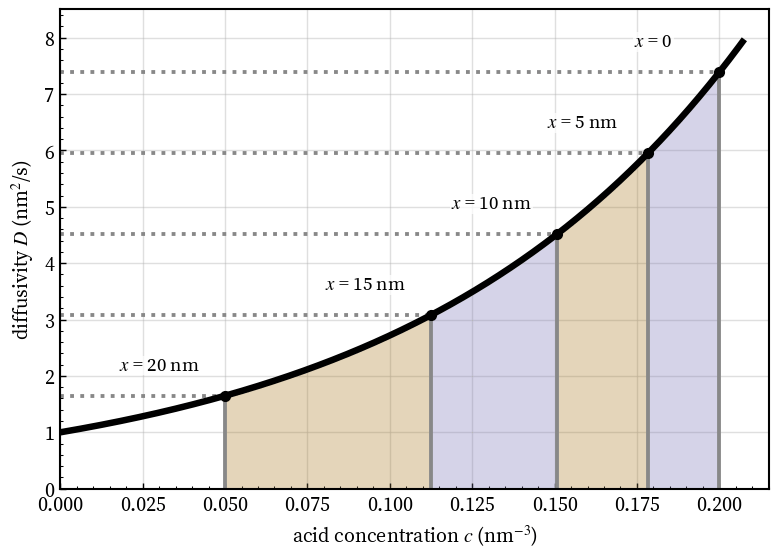

**Exercise**

Acid diffuses through a 20 nm model resist film, from a feeder at $x=0$ to a receiver at $x=20$ nm. The face concentrations are held fixed, no acid is created or lost, and the film has reached steady state. The curve is $D(c)=D_0e^{bc}$, with $b$ chosen large enough to make the concentration dependence easy to see. Each dot marks the concentration and diffusivity at the position written beside it.

1. Estimate the areas of the widest and the narrowest shaded bands. What do they tell you about the transport, and what is the flux $J$?
2. Find $b$ from the curve. Then use the dotted lines to obtain $J$ again, without approximating any area.
3. Suppose the law were $D=D_0(1+bc)$, with $b>0$ and the same face concentrations. With dots again placed every 5 nm, what would happen to the band areas and to the spacing of the dotted lines?

**Solution**

**1.** Treat each band as a trapezoid. The widest runs from about 0.050 to 0.113 nm⁻³, the narrowest from 0.178 to 0.200 nm⁻³:

$$A_{\text{wide}}\approx0.063\times\frac{1.6+3.1}{2}\approx0.15\ \text{nm}^{-1}\,\text{s}^{-1},$$

$$A_{\text{narrow}}\approx0.022\times\frac{6.0+7.4}{2}\approx0.15\ \text{nm}^{-1}\,\text{s}^{-1}.$$

They agree within reading accuracy, and the middle bands pass the same test. The reason is Fick's law, $J\,dx=-D\,dc$. Integrated across a slice of thickness $\Delta x$, it gives

$$J\,\Delta x=\int D\,dc=\text{band area}.$$

At steady state $J$ is uniform, so equal slices of film have equal areas. Hence $J\approx0.15/5=0.03$ nm⁻² s⁻¹.

This is the Kirchhoff transform in pictorial form. The variable $K(c)=\int_0^c D(s)\,ds$ is the area accumulated from the left axis up to $c$. Each 5 nm step towards the receiver removes one band, so $K$ falls linearly with $x$.

**2.** The curve starts at $D_0=1$ nm²/s. Follow it to the height $e\approx2.7$: the concentration there is $1/b$, which gives $b\approx10$ nm³.

For an exponential, $dD/dc=bD$, so the area beneath any piece of the curve is exactly its rise divided by $b$. Equal areas therefore require equal rises, which is why the dotted lines form an evenly spaced ladder. Taking all four bands together,

$$J=\frac{D(0)-D(L)}{bL}\approx\frac{7.4-1.6}{10\times20}=0.029\ \text{nm}^{-2}\,\text{s}^{-1},$$

where $D(0)$ and $D(L)$ are the diffusivities at the two faces and $L=20$ nm.

**3.** The four areas would still equal one another, since part 1 used only a uniform flux and a diffusivity that depends on $c$ alone. The even ladder would be lost. Under a straight line $D(c)$, the area between two heights is

$$\frac{D_2^2-D_1^2}{2bD_0},$$

so $D^2$, not $D$, would change by equal steps. The dotted lines would crowd together towards the top.